Speed-independent bound on parasitic growth from Couette entrainment

Problem

In spatial atomic layer deposition a substrate moves under a fixed head, from a zone filled with metal precursor to a zone filled with co-reactant. No gas curtain separates the zones, and the moving substrate drags precursor vapour with it. Find the number of molecules carried over per unit substrate area, bound the excess growth that they can cause, and determine under which conditions the bound is independent of the speed. Evaluate it for trimethylindium.

Premises and conventions

P1. Geometry. We work in the frame of the head. The substrate is the plane z = 0 and moves in the +x direction at constant speed U > 0. The head is the plane z = h. The precursor zone lies at x < 0, a separating strip occupies 0 ≤ x ≤ L, and the next zone, which holds the co-reactant, lies at x > L. Nothing depends on the third coordinate, and all flows are counted per unit width of the substrate.

P2. Flow. The carrier gas is Newtonian, with constant density, viscosity μ and temperature T. In the strip its flow is steady, laminar and fully developed, with no slip at either wall. No gas is injected or withdrawn there, and the total pressure P has no gradient along x. This is what is meant by pure Couette flow without a curtain.

P3. Precursor. The precursor is a dilute ideal gas that does not affect the flow, and each molecule contains one metal atom. Its number density n(x, z) ≥ 0 is steady and smooth, and it diffuses according to Fick's law with a constant coefficient D. On the end planes x = 0 and x = L the density does not exceed

c = p/(k_B T),   (1)

where p is the partial pressure of precursor in the precursor zone and k_B is Boltzmann's constant.

P4. Inert strip. The substrate leaves the precursor zone saturated. Within the strip neither wall takes up or releases precursor, and no reaction occurs in the gas. The co-reactant enters neither the strip nor the precursor zone.

P5. Growth. A saturated cycle adds Nₛ metal atoms per unit substrate area, independently of U. These atoms travel on the surface as the adsorbed layer. The gas that crosses the strip is the sole further source of metal for the next zone. If it adds ΔN metal atoms per unit area in one passage, the relative excess growth, or parasitic growth, is defined as

ε = ΔN/Nₛ.   (2)

P6. Transport by entrainment. Transport along x is by the flow alone, while diffusion across the gap is retained. This premise is used in Steps 3 and 5 and in the last part of Step 4. It is dropped in Steps 6 and 7, which find what diffusion along x adds.

Step 1. Velocity field and volume flow

In fully developed flow the velocity has the single component u(z), directed along x. The inertial terms of the Navier–Stokes equation then vanish, and its x component reads

μ d²u/dz² = dP/dx = 0,

where the last equality is P2. Hence u is linear in z. The no-slip conditions u(0) = U and u(h) = 0 fix both constants of integration:

u(z) = U(1 − z/h).   (3)

The viscosity has dropped out, and u ≥ 0 throughout the gap. The volume flow per unit width is

Q = ∫₀ʰ u dz = U(h − h/2) = Uh/2.   (4)

The mean speed of the gas, Q/h, is therefore half the speed of the substrate.

Step 2. Conservation of precursor in the strip

The molecular flux density has the x component un − D ∂n/∂x and the z component −D ∂n/∂z. In a steady state without reaction its divergence is zero. Since u does not depend on x, this gives

u ∂n/∂x = D(∂²n/∂x² + ∂²n/∂z²).   (5)

By P4 no molecules cross the walls, so ∂n/∂z = 0 at z = 0 and at z = h. The net number of molecules that pass a cross-section per unit time and width is

J = ∫₀ʰ (un − D ∂n/∂x) dz.   (6)

Differentiate (6) with respect to x and use (5):

dJ/dx = ∫₀ʰ (u ∂n/∂x − D ∂²n/∂x²) dz = D ∫₀ʰ (∂²n/∂z²) dz = 0.

The last integral is the difference of ∂n/∂z between the walls, and both values are zero. Thus J is the same at every cross-section: what enters the strip at x = 0 is delivered to the next zone at x = L.

Under P6 the term D ∂²n/∂x² is absent from (5) and the term D ∂n/∂x is absent from (6). Equation (5) is then of first order in x, and the inlet profile n(0, z) determines the solution. The proof that J is constant goes through unchanged. Diffusion across the gap redistributes the molecules among fast and slow layers of gas but does not alter J for a given inlet profile.

Step 3. Carry-over per unit substrate area

During a time t, a number Jt of molecules per unit width enters the next zone. During the same time a substrate area Ut per unit width enters it. The carry-over per unit substrate area is the ratio

Γ = J/U.   (7)

Adopt P6 and evaluate J at x = 0. With (3),

Γ = ∫₀ʰ (1 − z/h) n(0, z) dz.   (8)

The speed has cancelled, because the flow of molecules and the rate at which substrate area passes are both proportional to U. The weight 1 − z/h is not negative, so replacing n(0, z) by its upper limit c cannot decrease the integral:

Γ ≤ c ∫₀ʰ (1 − z/h) dz = ch/2.   (9)

Equality holds when the inlet is filled uniformly, n(0, z) = c. In that case n = c solves the transport equation and the wall conditions throughout the strip, and

Γ = ch/2.   (10)

The substrate thus brings with it the precursor content of a gas layer of thickness h/2. This is half of the content ch of the gap above it, because the gas advances on average at half the speed of the substrate.

For a non-uniform inlet, (8) weights the molecules near the substrate most strongly. The profile n = cz/h gives Γ = ch(1/2 − 1/3) = ch/6. The mirrored profile n = c(1 − z/h), which has the same mean density, gives Γ = ch/3. Both obey (9). Any dependence of the inlet profile on U can change Γ, but it cannot raise Γ above ch/2.

Step 4. From carry-over to excess growth

Let r(x) ≥ 0 be the number of metal atoms from the carried gas that join the film per unit area and time in the next zone. It includes every route, whether reaction at the surface or reaction in the gas followed by deposition. An element of the substrate spends the time dx/U between x and x + dx, so in one passage it gains

ΔN = (1/U) ∫ r dx,   (11)

where the integral covers the next zone.

By P3 each molecule brings one metal atom, and by P5 there is no other gaseous source. In the steady state the metal that enters is deposited on the substrate, is deposited on the head, or leaves with the gas:

J = ∫ r dx + J_head + J_out.   (12)

The last two terms are losses and are not negative. The captured fraction η = (∫ r dx)/J therefore lies between 0 and 1. Combining (2), (7) and (11) gives

ε = ηΓ/Nₛ ≤ Γ/Nₛ.   (13)

This relation rests on the conservation of metal atoms and has not used P6. Under P6 we may insert (9) and obtain

ε ≤ ε₀,   where ε₀ = ch/(2Nₛ).   (14)

The bound ε₀ contains neither U nor L, μ, D or any rate constant. For a uniformly filled inlet, (10) and (13) give ε = ηε₀, so the kinetics and the speed act through η alone.

Step 5. The bound cannot be lowered

Consider a model of the next zone in which the Couette flow continues over a length W, the gas is uniformly mixed across the gap, and P6 holds. Let precursor deposit on the substrate at the rate k₁n and on the head at the rate k₂n per unit area, with constant k₁ > 0 and k₂ ≥ 0. Put ξ = x − L and let the gas enter with density c. The balance for a slice dξ is

Q dn/dξ = −(k₁ + k₂)n,

and with (4) its solution is

n(ξ) = c exp[−2(k₁ + k₂)ξ/(Uh)].

Insert r = k₁n into (11) and integrate from ξ = 0 to W:

ΔN = (ch/2) η,

η = [k₁/(k₁ + k₂)] (1 − exp[−2(k₁ + k₂)W/(Uh)]).   (15)

In this model the actual excess falls as the speed rises, because more precursor leaves the zone unreacted. Independence of speed is thus a property of the bound and need not be a property of ε itself.

For k₂ = 0 and k₁W/(Uh) → ∞, equation (15) gives η → 1 and hence ε → ε₀. In this model, with k₂ = 0 and at any given speed and k₁, the bound is approached as closely as desired in a sufficiently long zone. No smaller bound follows from the premises.

Step 6. Diffusion along the direction of motion

Now drop P6 and keep the full equations (5) and (6). We first show that n ≤ c everywhere in the strip.

Define w = max(n − c, 0). By P3, w vanishes on both end planes. Where w > 0 the gradients of w and n are equal, so w ∂n/∂x = ∂(w²/2)/∂x and ∇w·∇n = |∇w|². Multiply (5) by w and integrate over the strip.

The left side becomes the integral of u(z) ∂(w²/2)/∂x. It is zero, as the integration over x shows, because w = 0 at both ends. On the right side integrate by parts. The boundary terms vanish, since w = 0 on the end planes and ∂n/∂z = 0 on the walls. What remains is

0 = −D ∬ |∇w|² dx dz.

Hence w is constant, and its end values make it zero. This proves 0 ≤ n ≤ c.

Because J does not depend on x, it equals its own average over the length of the strip. Average (6) over x, carrying out the x integration in the diffusive term:

J = (1/L) ∬ un dx dz + (D/L) ∫₀ʰ [n(0, z) − n(L, z)] dz.   (16)

In the first term u ≥ 0 and n ≤ c, so by (4) this term is at most cUh/2. In the second term the bracket is at most c, so this term is at most Dch/L. Therefore

J ≤ cUh/2 + Dch/L.   (17)

Define the Péclet number with the mean gas speed U/2 and the length of the strip:

Pe = UL/(2D).   (18)

Dividing (17) by U and using (13) gives

Γ ≤ (ch/2)(1 + 1/Pe),   ε ≤ ε₀(1 + 1/Pe).   (19)

Diffusion along x thus raises the bound by the fraction 1/Pe, and (14) is recovered as Pe → ∞.

Two lower limits show that (9) does not survive unchanged without P6. Let the inlet be uniformly filled, and let the next zone consume the precursor at its entrance, so that n(0, z) = c and n(L, z) = 0. Since n ≤ c inside the strip, ∂n/∂x ≤ 0 at x = 0, and (6) evaluated there gives J ≥ cUh/2. In (16) the first term is not negative and the second now equals Dch/L, so J ≥ Dch/L as well. For these end conditions,

max(1, 1/Pe) ≤ Γ/(ch/2) ≤ 1 + 1/Pe.   (20)

As U → 0 the carry-over per unit area grows without limit, because a finite diffusive flow is shared among ever less substrate area.

A bound independent of speed nevertheless holds above any chosen minimum speed. For a tolerance δ > 0, the condition 1/Pe ≤ δ in (19) gives

ε ≤ ε₀(1 + δ)   for all U ≥ U_δ = 2D/(δL).   (21)

Step 7. Check on a solvable case

Take the same end conditions in a model with instantaneous mixing across the gap, so that n depends on x alone. Equation (6) becomes

J = h[(U/2)n − D dn/dx].

With J constant, the solution is a constant plus a multiple of exp(Pe x/L). The conditions n(0) = c and n(L) = 0 select

n(x) = c [exp(Pe) − exp(Pe x/L)]/[exp(Pe) − 1].

Substitute this into J. Because D Pe/L = U/2, the terms that depend on x cancel, and

Γ/(ch/2) = 1/[1 − exp(−Pe)] = 1 + 1/[exp(Pe) − 1].   (22)

This ratio exceeds 1. It is at least 1/Pe, because 1 − exp(−Pe) ≤ Pe. It is at most 1 + 1/Pe, because exp(Pe) − 1 ≥ Pe. All three inequalities of (20) are satisfied.

Step 8. Result in terms of the partial pressure

Inserting (1) into (14) gives

ε ≤ ε₀ = ph/(2k_B T Nₛ).   (23)

Under P1 to P6 this holds at every speed. Under P1 to P5 it holds with ε₀ multiplied by 1 + 2D/(UL). At fixed T and Nₛ the entrainment bound is set by the product of partial pressure and gap height. Under P6, a sufficient condition for the excess to stay at or below a target ε* is

ph ≤ 2k_B T Nₛ ε*.   (24)

Numerical illustration

Take trimethylindium at a partial pressure p = 0.2 mbar in a gap h = 0.5 mm, modelled as an ideal gas of In(CH₃)₃ molecules with one indium atom each. The following are assumed parameters of the model: a temperature T = 450 K, a total pressure P = 1000 mbar, a saturated cycle of Nₛ = 3 indium atoms per nm², a diffusion coefficient D = 0.2 cm²/s and a strip length L = 20 mm. The results belong to this model.

The mole fraction of precursor is p/P = 2.00 × 10⁻⁴. From (1), the number density is

c = p/(k_B T) = 3.22 × 10²¹ m⁻³.

For a uniformly filled inlet, (10) gives the entrained carry-over

Γ = ch/2 = 0.805 molecules per nm²,

and (14) gives the bound

ε₀ = ch/(2Nₛ) = 0.268.

At three speeds, the entrained flow cUh/2, the Péclet number (18) and the bound (19), which includes diffusion along x, are as follows.

U = 0.01 m/s: cUh/2 = 8.05 × 10¹⁵ m⁻¹ s⁻¹, Pe = 5, ε ≤ 32.2 %.

U = 0.1 m/s: cUh/2 = 8.05 × 10¹⁶ m⁻¹ s⁻¹, Pe = 50, ε ≤ 27.4 %.

U = 1 m/s: cUh/2 = 8.05 × 10¹⁷ m⁻¹ s⁻¹, Pe = 500, ε ≤ 26.9 %.

The entrained flow rises in proportion to U, while its quotient by U is the same in all three cases. For a tolerance δ = 5 %, equation (21) gives U_δ = 0.0400 m/s, and at every higher speed the excess is at most 28.2 %.

Now set a target ε* = 1 %, which is smaller than ε₀. Under P6, with a uniformly filled inlet, it is met if the captured fraction is at most ε*/ε₀ = 0.0373. To meet it for any captured fraction, (24) requires p ≤ 0.00746 mbar at the given gap, or h ≤ 0.0186 mm at the given partial pressure.

At the stated pressure and gap, Couette entrainment adds at most 26.8 % of a saturated cycle per passage, whatever the speed.

The carry-over Γ/Nₛ, which limits ε, levels off at ε₀ = 26.8 % at high speed and rises as 1/U at low speed, where diffusion along x dominates. The curves show the upper bound (19) and, for n(0, z) = c and n(L, z) = 0, the mixed model (22) and the lower limit in (20), with p = 0.2 mbar, h = 0.5 mm, L = 20 mm and the other parameters as above. Beyond U_δ = 0.0400 m/s all three exceed ε₀ by no more than the fraction δ = 5 %.

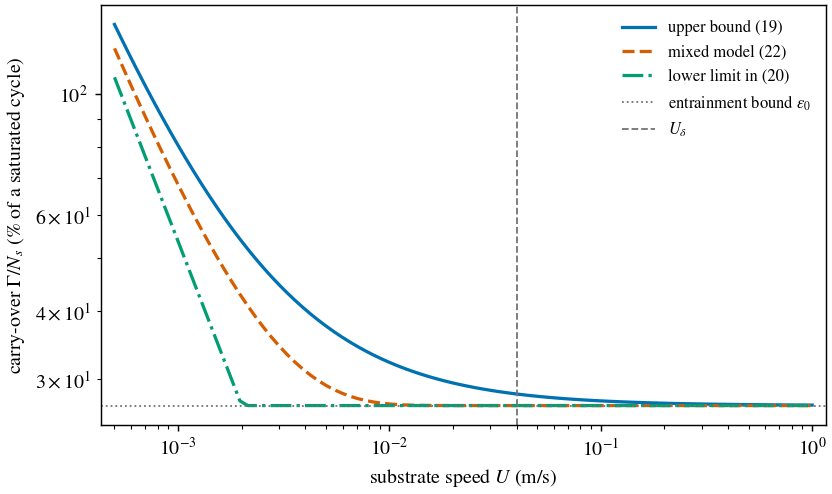

